\section*{Question}

A model film of Al-doped HfO$_2$ contains nonpolar regions that convert to the polar phase during cycling. One cycle consists of one positive and one negative rectangular voltage pulse, each of amplitude $V$ and width $t_p$. The reference conditions are $V=3.0$~V, film thickness $d=10$~nm, $T=300$~K and $t_p=100$~ns.

Predict the sign and size of the change in the half-conversion cycle number $N_{1/2}$ when one condition is changed and the others stay at their reference values:
\begin{itemize}
\item[(a)] the pulse width becomes 10~$\mu$s;
\item[(b)] the voltage amplitude becomes 3.2~V;
\item[(c)] the thickness becomes 11~nm at the same voltage;
\item[(d)] the temperature becomes 360~K;
\item[(e)] a constant built-in field, equivalent to an assumed offset of 0.3~V across the film, is added.
\end{itemize}
Then find (f) the voltage at which the longer pulse of part (a) gives the reference cycle number again, and (g) the activation dipole from the field slope, together with the error made by mixing the two pulse widths.

\section*{Solution}

\subsection*{Premises and reference value (4 marks)}

The field in the nonpolar regions is taken as uniform, with magnitude $E=V/d$. A region converts to the polar variant aligned with the pulse, so both polarities lower the barrier by $\mu E$, where $\mu>0$ is the activation dipole. Conversion is irreversible, and it proceeds during the pulses and not between them. All regions share the rate
\begin{equation}
k=\nu\exp\left(-\frac{W-\mu E}{k_BT}\right),
\label{rate}
\end{equation}
in which $\nu$, $W$ and $\mu$ do not depend on field, temperature, thickness or converted fraction.

Let $u$ be the fraction of the initially nonpolar regions that is still nonpolar. During a pulse $du/dt=-ku$, so each pulse multiplies $u$ by $\exp(-kt_p)$. A cycle has two pulses, and after $N$ cycles
\begin{equation}
u(N)=\exp(-2Nkt_p).
\end{equation}
Setting $u=1/2$ gives
\begin{equation}
N_{1/2}=\frac{\ln 2}{2kt_p}
=\frac{\ln 2}{2\nu t_p}\exp\left(\frac{W-\mu E}{k_BT}\right).
\label{half}
\end{equation}
Here $N_{1/2}$ is treated as a continuous number. If it is not whole, the first completed cycle with at least half conversion is the next whole number.

The model parameters are an assumed zero-field barrier $W=0.9$~eV, an assumed attempt rate $\nu=10$~ps$^{-1}$, and a dipole $\mu=q\ell$, with $q$ the elementary charge and an assumed length $\ell=1.0$~nm. The numbers below are therefore results of the model. At the reference point $E=0.300$~V/nm, the lowered barrier is $W-\mu E=0.600$~eV, and $k_BT=25.9$~meV. Equation~\eqref{half} gives
\begin{equation}
N_{1/2}^{(0)}=4160.
\end{equation}

\subsection*{(a) Longer pulses (2 marks)}

\textit{Reasoning.} The rate during a pulse does not depend on the pulse width. Half conversion needs a fixed total time under field, and longer pulses deliver that time in fewer cycles. The cycle number must fall in inverse proportion to $t_p$.

\textit{Calculation.} With $t_p'$ the new width,
\begin{equation}
\frac{N_{1/2}}{N_{1/2}^{(0)}}=\frac{t_p}{t_p'}=0.0100,
\qquad N_{1/2}=41.6.
\end{equation}
The total time under field, $2N_{1/2}t_p=\ln 2/k$, is 0.832~ms for both widths.

\subsection*{(b) Higher voltage (3 marks)}

\textit{Reasoning.} A larger field lowers the barrier further, so conversion is faster and $N_{1/2}$ falls. The extra lowering is $\mu\,\Delta V/d=20$~meV. This is less than $k_BT$, so the cycle number falls by a factor smaller than Euler's number.

\textit{Calculation.} With $\Delta V=0.200$~V,
\begin{equation}
\frac{N_{1/2}}{N_{1/2}^{(0)}}
=\exp\left(-\frac{\mu\,\Delta V}{k_BT\,d}\right)=0.461,
\qquad N_{1/2}=1920.
\end{equation}

\subsection*{(c) Thicker film at the same voltage (3 marks)}

\textit{Reasoning.} The same voltage across a thicker film gives a smaller field. The barrier is lowered less, and $N_{1/2}$ rises. The loss of barrier lowering is 27.3~meV. This exceeds $k_BT$, so the rise is by more than Euler's number.

\textit{Calculation.} With $d'$ the new thickness,
\begin{equation}
\frac{N_{1/2}}{N_{1/2}^{(0)}}
=\exp\left[\frac{\mu V}{k_BT}\left(\frac1d-\frac1{d'}\right)\right]=2.87,
\qquad N_{1/2}=1.20 \times 10^{4}.
\end{equation}
If the voltage were raised in proportion to the thickness, $E$ and therefore $N_{1/2}$ would keep their reference values.

\subsection*{(d) Higher temperature (3 marks)}

\textit{Reasoning.} The lowered barrier $W-\mu E$ is positive at the reference field, so heating speeds conversion and $N_{1/2}$ falls. The exponent in equation~\eqref{half} drops from 23.2 to 19.3. The difference is greater than 3, so the cycle number falls by more than the cube of Euler's number.

\textit{Calculation.} With $T'$ the new temperature,
\begin{equation}
\frac{N_{1/2}}{N_{1/2}^{(0)}}
=\exp\left[\frac{W-\mu E}{k_B}\left(\frac1{T'}-\frac1T\right)\right]=0.0209,
\qquad N_{1/2}=87.0.
\end{equation}
The relevant energy is $W-\mu E$, not $W$. Using $W$ in this ratio would give 0.00302 and overstate the fall.

Heating also weakens the response to voltage, because the same $\mu\,\Delta V/d$ is divided by a larger $k_BT$. At the higher temperature the voltage step of part (b) multiplies $N_{1/2}$ by 0.525, compared with 0.461 at the reference temperature.

\subsection*{(e) Built-in field (3 marks)}

\textit{Reasoning.} Let the built-in field have magnitude $E_b<E$. It strengthens one pulse and weakens the other, so the mean field magnitude stays at $E$. The rate is exponential in the field, however, and the strengthened pulse gains more conversion than the weakened pulse loses. Hence $N_{1/2}$ falls, whichever direction $E_b$ has.

The size can be bracketed before the full calculation. Define
\begin{equation}
z=\frac{\mu E_b}{k_BT}=1.16.
\end{equation}
The favoured pulse has the rate $k\exp(z)$, and the other has a rate between zero and $k$. The sum of the two rates, which was $2k$, now lies between $k\exp(z)$ and $k[\exp(z)+1]$. The ratio of cycle numbers must therefore lie between 0.477 and 0.627.

\textit{Calculation.} One cycle multiplies $u$ by
\begin{equation}
\exp\left[-kt_p\left(\exp(z)+\exp(-z)\right)\right]=\exp(-2kt_p\cosh z),
\end{equation}
so that
\begin{equation}
\frac{N_{1/2}}{N_{1/2}^{(0)}}=\frac1{\cosh z}=0.571,
\qquad N_{1/2}=2380.
\label{bias}
\end{equation}
For $z\ll1$ the fractional fall is $z^2/2$ to leading order. It has no linear term because reversing $E_b$ exchanges the roles of the two pulses.

\subsection*{(f) Voltage that offsets the longer pulse (3 marks)}

\textit{Reasoning.} Longer pulses reduce $N_{1/2}$ and a lower voltage raises it. The voltage must therefore be reduced until the rate has fallen by the factor by which the width has grown.

\textit{Calculation.} Equal cycle numbers require equal products $kt_p$. With $V'$ the new amplitude,
\begin{equation}
\frac{\mu(V-V')}{k_BT\,d}=\ln\frac{t_p'}{t_p},
\qquad
V'=V-\frac{k_BT\,d}{\mu}\ln\frac{t_p'}{t_p}=1.81\ \text{V}.
\end{equation}
The reduction is 1.19~V. It depends on the ratio of the widths, and $W$ and $\nu$ cancel from it.

\subsection*{(g) Activation dipole from the slope (4 marks)}

\textit{Reasoning.} In equation~\eqref{half} the pulse width is a prefactor. Changing it shifts a plot of $\ln N_{1/2}$ against $E$ vertically and leaves its slope unchanged. The factor $1/\cosh z$ in equation~\eqref{bias} acts in the same way when $E_b$ is held constant. Temperature does change the slope.

The curves for the reference conditions, the built-in field and the longer pulse run parallel, while the curve for the higher temperature is less steep. Plotted is $N_{1/2}$ on a logarithmic scale against the voltage amplitude $V$ for a film of fixed thickness $d=10$~nm. The reference curve has $T=300$~K, $t_p=100$~ns and no built-in field, and each other curve changes one of these conditions, to an offset of 0.3~V, a pulse width of 10~$\mu$s or a temperature of 360~K.

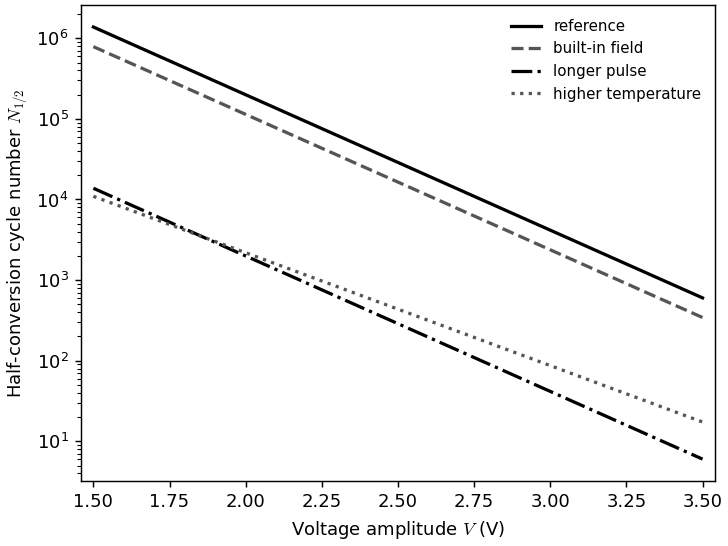

\textit{Calculation.} Differentiating at fixed $T$, $t_p$ and $E_b$ gives
\begin{equation}
\mu=-k_BT\,\frac{\partial\ln N_{1/2}}{\partial E}
=-k_BT\,d\,\frac{\partial\ln N_{1/2}}{\partial V},
\end{equation}
where the second form also holds $d$ fixed. The reference value and part (b) have the same pulse width, and their cycle numbers return
\begin{equation}
\ell=\frac{k_BT\,d}{q\,\Delta V}\ln\frac{N_{1/2}^{(0)}}{N_{1/2}^{(b)}}
=1\ \text{nm},
\end{equation}
which is the assumed length.

Suppose instead that the count at the higher voltage is taken with the longer pulse. Part of the fall in $N_{1/2}$ then comes from the pulse width, and attributing all of it to the field makes the dipole too large. The apparent length is
\begin{equation}
\ell_{\mathrm{app}}=\ell+\frac{k_BT\,d}{q\,\Delta V}\ln\frac{t_p'}{t_p}
=6.95\ \text{nm}.
\end{equation}
Replacing each $N_{1/2}$ by the product $N_{1/2}t_p$ before taking the logarithm removes this error.

\subsection*{Summary of the single changes}

The last column is the magnitude of the voltage slope, $-\partial\ln N_{1/2}/\partial V=\mu/(k_BT\,d)$, evaluated under the conditions of each row.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $N_{1/2}/N_{1/2}^{(0)}$ & $N_{1/2}$ & Slope (V$^{-1}$)\\
\hline
Reference & 1 & 4160 & 3.87\\
(a) Longer pulse & 0.0100 & 41.6 & 3.87\\
(b) Higher voltage & 0.461 & 1920 & 3.87\\
(c) Thicker film & 2.87 & 1.20 × 10⁴ & 3.52\\
(d) Higher temperature & 0.0209 & 87.0 & 3.22\\
(e) Built-in field & 0.571 & 2380 & 3.87\\
\hline
\end{tabular}
\end{center}